**Start-up transient of a weakly nonlinear LC oscillator**

**1. Statement**

A parallel tank has inductance L, capacitance C and loss conductance G. An active element across it draws the current −g₁v + g₃v³, where v is the tank voltage, g₁ > G and g₃ > 0. Define

ω₀ = 1/√(LC), Z = √(L/C),

s = (g₁ − G)/(2C), Aₛ² = 4(g₁ − G)/(3g₃), ε = s/ω₀.

A current kick at t = 0 sets the oscillation going with peak amplitude A₀, where 0 < A₀ < Aₛ. To leading order in ε, the peak amplitude then follows

Ā²(t) = Aₛ² / [1 + (Aₛ²/A₀² − 1) exp(−2st)].  (1)

The amplitude A(t) of the full circuit equations differs from Ā(t) by a ripple within each cycle:

A(t) = Ā(t) [1 + ε w + O(ε²)], |w| ≤ 1/2.  (2)

Equation (2) holds as ε → 0 over any time span 0 ≤ st ≤ T with T fixed, and the constant in O(ε²) does not depend on A₀. The function w is given in equation (10).

The time at which Ā reaches the fraction r of Aₛ, for A₀/Aₛ < r < 1, is

t_r = (1/(2s)) ln[(Aₛ²/A₀² − 1) r²/(1 − r²)].  (3)

**2. Premises and conventions**

- L, C, G, g₁ and g₃ are constant for t > 0. The active element has no memory: its current depends on the present value of v.
- Currents are counted positive when they leave the upper tank node. The inductor current is i_L, so that L di_L/dt = v.
- Before the kick the tank is at rest, v = 0 and i_L = 0. The bias is switched on at t = 0 without injecting any charge other than that of the kick.
- The kick is an impulse that delivers the charge q > 0 to the upper node at t = 0.
- Noise is left out of the model.
- "Amplitude" means peak value. It is defined at every instant by A² = v² + Z²i_L², with A > 0. The energy stored in the tank is therefore Cv²/2 + Li_L²/2 = CA²/2.

**3. Proof**

**Step 1. Circuit equations and initial state.** For t > 0 the currents leaving the node sum to zero:

C dv/dt + Gv + i_L − g₁v + g₃v³ = 0.

With f(v) = (g₁ − G)v − g₃v³ this gives

C dv/dt = −i_L + f(v), L di_L/dt = v.  (4)

During the impulse v stays bounded, so the currents through L, G and the active element carry no charge in the limit of zero duration. All of q goes onto the capacitor. The inductor current cannot jump under a bounded voltage. Hence

v(0⁺) = q/C, i_L(0⁺) = 0, A₀ = q/C.  (5)

**Step 2. Amplitude and phase.** Write v = A cos θ and Zi_L = A sin θ. Since 1/C = ω₀Z and Z/L = ω₀, equations (4) become

dv/dt = −ω₀(Zi_L) + f(v)/C, d(Zi_L)/dt = ω₀v.

Differentiating A² = v² + (Zi_L)² gives A dA/dt = v dv/dt + (Zi_L) d(Zi_L)/dt. The two terms with ω₀ cancel, which leaves

dA/dt = cos θ · f(A cos θ)/C.  (6)

In the same way A² dθ/dt = v d(Zi_L)/dt − (Zi_L) dv/dt, so that

dθ/dt = ω₀ − sin θ · f(A cos θ)/(AC).  (7)

No approximation has been made so far. By (5) the initial values are A = A₀ and θ = 0.

**Step 3. Scaling.** Let a = A/Aₛ, τ = ω₀t and ℓ = ln a. From the definitions, (g₁ − G)/C = 2s and g₃Aₛ²/C = 8s/3. Equations (6) and (7) turn into

dℓ/dτ = εF, dθ/dτ = 1 + εH,  (8)

F = 2cos²θ − (8/3)a²cos⁴θ,

H = −sin θ [2cos θ − (8/3)a²cos³θ].

The logarithm is used because an error in ℓ is a relative error in A. A small initial amplitude then does not spoil the estimate.

**Step 4. Mean and ripple.** The powers of the cosine are

cos²θ = 1/2 + (1/2)cos 2θ,

cos⁴θ = 3/8 + (1/2)cos 2θ + (1/8)cos 4θ.

Substitution splits F into its mean over θ and a part with zero mean:

F = (1 − a²) + cos 2θ − a²[(4/3)cos 2θ + (1/3)cos 4θ].  (9)

The part with zero mean is ∂w/∂θ, taken at fixed a, of the periodic function

w(a, θ) = (1/2)sin 2θ − a²[(2/3)sin 2θ + (1/12)sin 4θ].  (10)

If the mean alone is kept, (8) gives dℓ̄/dτ = ε(1 − exp(2ℓ̄)). In the original variables, with Ā = Aₛ exp(ℓ̄), this is

dĀ/dt = sĀ(1 − Ā²/Aₛ²).  (11)

Steps 5 and 6 prove that the omitted part produces no more than the correction in (2).

**Step 5. Removing the ripple.** Suppose for the moment that a ≤ 2. All functions below are polynomials in a² with trigonometric coefficients, so they are bounded by constants that do not depend on ε or A₀.

Put m = ℓ − εw. By the chain rule and (8),

dm/dτ = εF − ε(∂w/∂θ)(1 + εH) − ε²(∂w/∂ℓ)F.

Here F − ∂w/∂θ = 1 − a², and a² = exp(2m + 2εw) = exp(2m) + 2εa²w + O(ε²). Therefore

dm/dτ = ε(1 − exp(2m)) + ε²R + O(ε³),  (12)

R = −[(∂w/∂θ)H + (∂w/∂ℓ)F + 2a²w].

F is even in θ, while H and w are odd. Consequently ∂w/∂θ is even and ∂w/∂ℓ is odd. Each of the three products in R is then odd in θ. An odd function of period 2π has zero mean, so R has no mean part.

In R, a may be replaced by exp(m), because the difference is O(ε) and enters (12) at order ε³. Let S be the integral of R over θ from 0 to θ at fixed m. Since R has zero mean, S is periodic and bounded. Put n = m − ε²S. Along the motion dθ/dτ = 1 + O(ε) and dm/dτ = O(ε), so dS/dτ = R + O(ε). Equation (12) becomes

dn/dτ = ε(1 − exp(2n)) + ρ, |ρ| ≤ Kε³,  (13)

with a constant K.

**Step 6. Comparison with the averaged equation.** Let δ = n − ℓ̄. At τ = 0 the phase is zero, so w = 0 and S = 0, and n and ℓ̄ both equal ln(A₀/Aₛ). Hence δ(0) = 0. Subtracting the equation for ℓ̄ from (13) gives

dδ/dτ = −ε[exp(2n) − exp(2ℓ̄)] + ρ.

The bracket has the sign of δ, so the first term drives δ towards zero. The growth of |δ| is thus bounded by |ρ|:

|δ| ≤ Kε³τ = Kε²st,

where ετ = st was used. Since ℓ = n + εw + ε²S,

ln(A/Ā) = εw + O(ε²(1 + st)).  (14)

It remains to justify a ≤ 2. At the start a < 1. Equation (11) keeps Ā below Aₛ, because Ā = Aₛ is a constant solution that another solution cannot cross. As long as a ≤ 2, (14) bounds a by the exponential of a quantity that tends to zero with ε, uniformly for st ≤ T. For sufficiently small ε this bound is below 2, so a does not reach 2 in that span.

Equation (14) also shows that a = Ā/Aₛ + O(ε). In εw, a may therefore be replaced by ā = Ā/Aₛ, at a cost of order ε². From (10) and sines of magnitude at most 1,

|w| ≤ |1/2 − (2/3)ā²| + ā²/12.

For ā² ≤ 3/4 the right side is 1/2 − (7/12)ā², which is at most 1/2. For 3/4 ≤ ā² ≤ 1 it is (3/4)ā² − 1/2, which is at most 1/4. This proves |w| ≤ 1/2 and, with (14), equation (2).

**Step 7. Solving the amplitude equation.** Equation (11) is a Bernoulli equation. Let u = 1/Ā². Then

du/dt = −(2/Ā³) dĀ/dt = −2s(u − 1/Aₛ²).

This is linear, and its solution with u(0) = 1/A₀² is

u(t) = 1/Aₛ² + (1/A₀² − 1/Aₛ²) exp(−2st).

The reciprocal of u, with numerator and denominator multiplied by Aₛ², is equation (1). Setting Ā = rAₛ in (1) gives

(Aₛ²/A₀² − 1) exp(−2st_r) = (1 − r²)/r²,

and the logarithm of this relation is equation (3). ∎

**4. Consequences**

**Power balance.** Multiplying (11) by CĀ gives

d(CĀ²/2)/dt = (g₁ − G)Ā²/2 − (3/8)g₃Ā⁴.

The left side is the rate of change of stored energy. The right side is the net power supplied by the linear conductances minus the power absorbed by the cubic term, each averaged over a cycle. The two balance at Ā = Aₛ.

**Early growth and final approach.** While Ā² is much smaller than Aₛ², (11) reduces to dĀ/dt = sĀ, so the amplitude grows as exp(st). Near the end, put Ā = Aₛ(1 − η) with small η. To first order in η, (11) becomes dη/dt = −2sη. The remaining deficit thus decays at twice the initial growth rate.

**Steepest rise.** The right side of (11) is largest where 1 − 3Ā²/Aₛ² = 0, that is at Ā = Aₛ/√3. For A₀ < Aₛ/√3, equation (3) with r² = 1/3 puts this moment at

t_m = (1/(2s)) ln[(Aₛ²/A₀² − 1)/2].  (15)

**Effect of the kick.** Let the kick charge be divided by k > 1. By (5), A₀ is divided by k as well. With y = Aₛ²/A₀², equation (3) gives the added delay

Δt = (1/(2s)) ln[(k²y − 1)/(y − 1)].  (16)

It does not depend on r. Since k²y − 1 > k²(y − 1), the delay exceeds (ln k)/s, and it tends to this value as A₀/Aₛ → 0.

**Phase.** H is odd in θ and has zero mean. Let U be its integral over θ from 0 to θ at fixed a, which is periodic. Then d(θ − εU)/dτ = 1 + O(ε²), and for st ≤ T it follows that θ = ω₀t + O(ε). The start-up waveform is therefore v(t) = Ā(t) cos ω₀t, up to an error of order ε relative to Ā.

**5. Numerical illustration: a duty-cycled radio oscillator**

A model oscillator for a duty-cycled radio has ω₀/(2π) = 2.4 GHz. It is switched on for bursts of 50 ns, and each burst begins with a kick of charge q = 20 fC. The tank is at rest before each burst. The assumed circuit parameters are C = 1 pF, G = 1 mA/V, g₁ = 2 mA/V and g₃ = 8 mA/V³. The results below belong to this model.

The definitions in section 1 and equation (5) give:

- inductance L = 1/(ω₀²C) = 4.40 nH
- growth rate s = 0.500 ns⁻¹
- expansion parameter ε = 0.0332
- steady amplitude Aₛ = 408 mV
- initial amplitude A₀ = 20 mV

Equation (3) then gives the start-up times, and multiplication by ω₀/(2π) gives the number of cycles elapsed:

| Ā/Aₛ | t_r (ns) | cycles |
|---|---|---|
| 0.5 | 4.93 | 11.8 |
| 0.9 | 7.48 | 18.0 |
| 0.99 | 9.93 | 23.8 |

The envelope rises most steeply at t_m = 5.34 ns, by equation (15).

If the burst counts as usable once Ā has reached the fraction 0.9 of Aₛ, the usable part is 85.0 % of the on-time. A kick weaker by a factor of 10 delays this point by 4.61 ns, by equation (16), and lowers the usable part to 75.8 %.

The plot below shows Ā(t) from equation (1) for kicks of 20 fC and 2 fC, with the circuit parameters held at the values above. The horizontal line marks the usable level, 0.9 of Aₛ. The weaker kick shifts the rise to later times without changing its shape, and both curves approach the same steady amplitude.

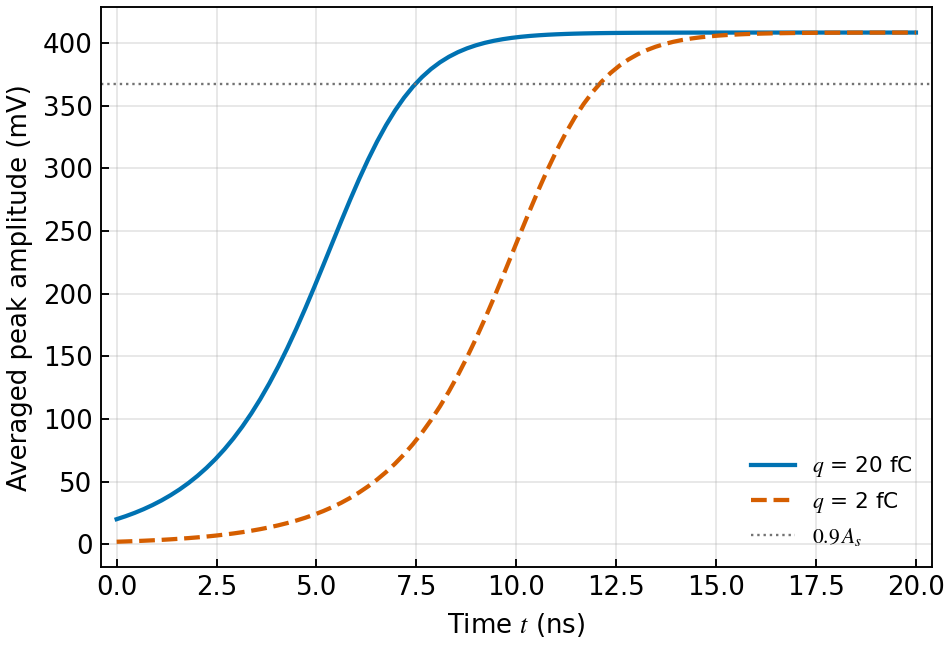

To first order in ε, the ripple changes the amplitude by at most ε/2, which is 1.66 % of Ā.